A semilocal calculation of a small anion needs a confining radius chosen on purpose. In the local spin-density approximation (LSDA), the outer electron of H⁻ repels itself, and the exchange-correlation potential decays too fast to cancel the resulting $1/r$ tail. The highest occupied level of the compact ion is therefore positive: a barrier holds the electron, although the real ion is bound. Suppose that we want the energy of this compact ion and accept at most 0.05 electron outside it. How large may a hard-walled sphere of radius $R$ be?

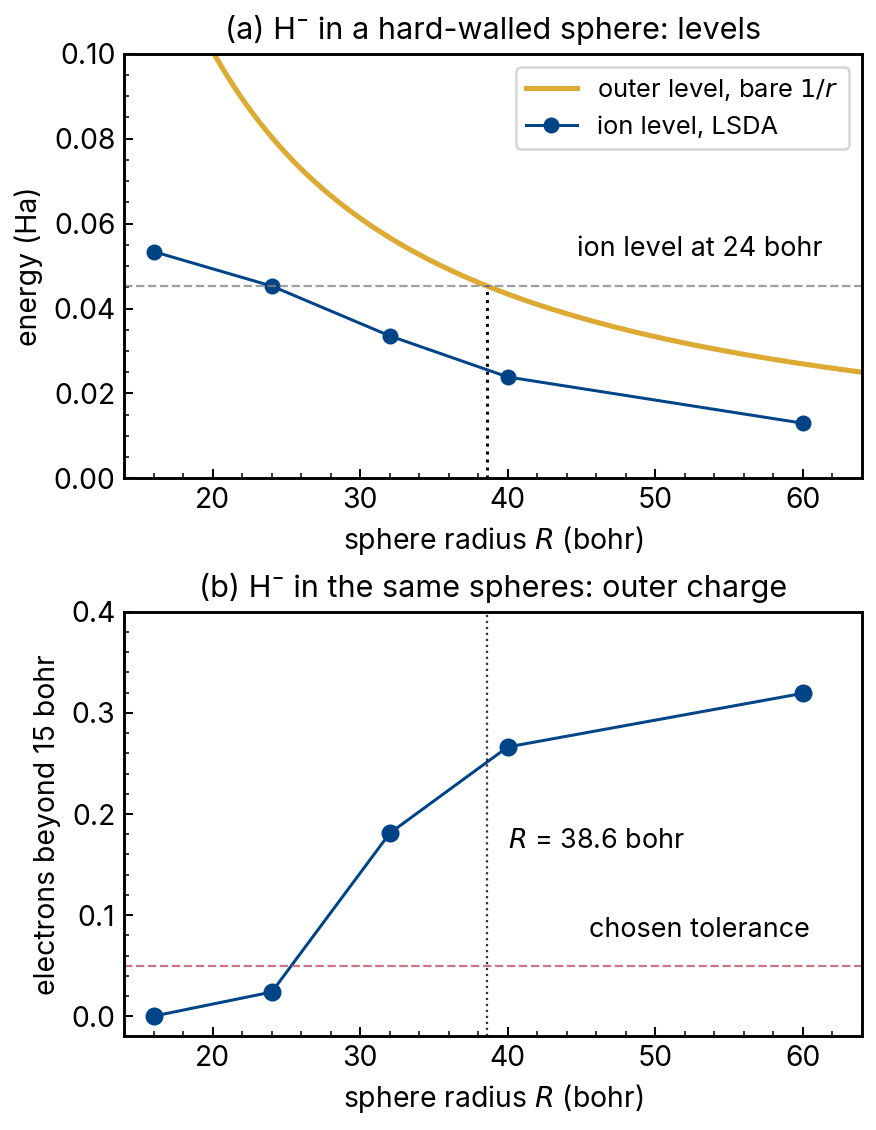

Start in panel (b). The charge is counted beyond 15 bohr because that is where, for the ion in the 24-bohr sphere, the full potential drops back below the level. Charge found farther out has passed the barrier. Among the spheres calculated, take the largest whose point lies below the red dashed line. This is the working radius. The next larger sphere already exceeds the tolerance more than threefold, and the line joining the two points is no substitute for a calculation between them.

A cheaper criterion would avoid the series of self-consistent runs. Take the level of the compact ion, the grey dashed line in panel (a), and find the radius at which an outer electron in a bare $1/r$ repulsion would have the same energy. The yellow curve gives $R = 38.6$ bohr. Follow that radius down into panel (b): the dotted line meets the blue segment at about 0.25 electron, five times the tolerance. As a design limit, the crossing comes far too late.

The bare model leaves out two things that favour earlier escape: the exchange-correlation attraction on the outer charge, and mixing of the inner and outer parts of the orbital through the barrier. The figure can't separate their shares.

Nor does it help to update the ion level at each radius. In panel (a) the blue points stay below the yellow curve over the whole range drawn, so this version of the test would never signal an escape, even at 60 bohr. The level sinks partly because charge has left: with less charge on the atom, the self-repulsion there is weaker. A falling level is thus a symptom of the leak, and comparing it with the bare outer level hides what the comparison was meant to detect.

The radius also has a lower limit. The smallest sphere has the cleanest score in panel (b), but its wall stands only 1 bohr beyond the point where counting begins, and the orbital must vanish at the wall. Almost no charge could appear there, whatever the barrier did. A useful test sphere must leave room for the failure that it tests.

How much does the remaining freedom matter? It depends on the quantity wanted. From the smallest sphere to the working radius, the total energy of the ion falls by 0.0008 Ha, or 0.02 eV. Over the same step in panel (a), the level drops by about 0.008 Ha, ten times as much. The working radius therefore serves for a total energy with an uncertainty of a few hundredths of an electronvolt from confinement, but it does not fix the eigenvalue nearly as well.

Going on to 60 bohr lowers the total energy by a further 0.0054 Ha. For a bound ion, one would welcome this as convergence. Here it accompanies the rise in panel (b), and the calculation increasingly describes an atom with a remote cloud. The variational principle prefers the larger sphere; the stated purpose does not.

The radius found here belongs to H⁻, LSDA, a spherical density and a hard wall. For another ion or a different confinement, carry over the procedure:

1. Locate the outer turning point of the compact ion.
2. Set a tolerance for the charge beyond it.
3. Enlarge the space until that tolerance is broken, and step back.
4. Report the confinement together with the energy.